"The faster an electron moves through a crystal, the more energy it loses to the lattice, so in any field the losses eventually catch up with the gain." Test this claim on one electron, starting from rest in a cold polar semiconductor with roughly the properties of gallium nitride. The field is 50 kV/cm, so follow that line rightwards.

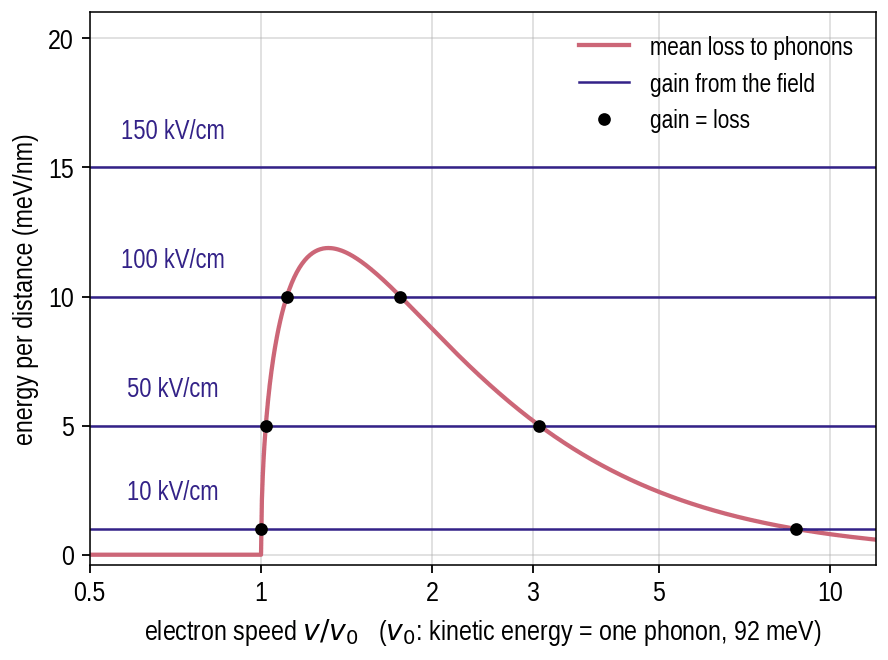

Below $v_0$ the electron can't afford a phonon and keeps all it gains. Just past $v_0$ the loss shoots above the line. The electron soon emits a phonon, typically falls back below $v_0$ and climbs again.

Now suppose that, by chance, it goes unusually long without emitting and passes the right-hand dot. There the claim fails: the red curve is below the line and still falling. A faster electron spends less time in each nanometre, so it has less chance to emit there. On average it now speeds up further.

Square the speed at that dot and you have the escape energy in phonons: between nine and ten. On the 100 kV/cm line the same step gives only about three. On the top line there is no dot to pass.

The model assumes straight flight along the force and a parabolic band; in real gallium nitride, the band's true shape and higher valleys take over for such hot electrons.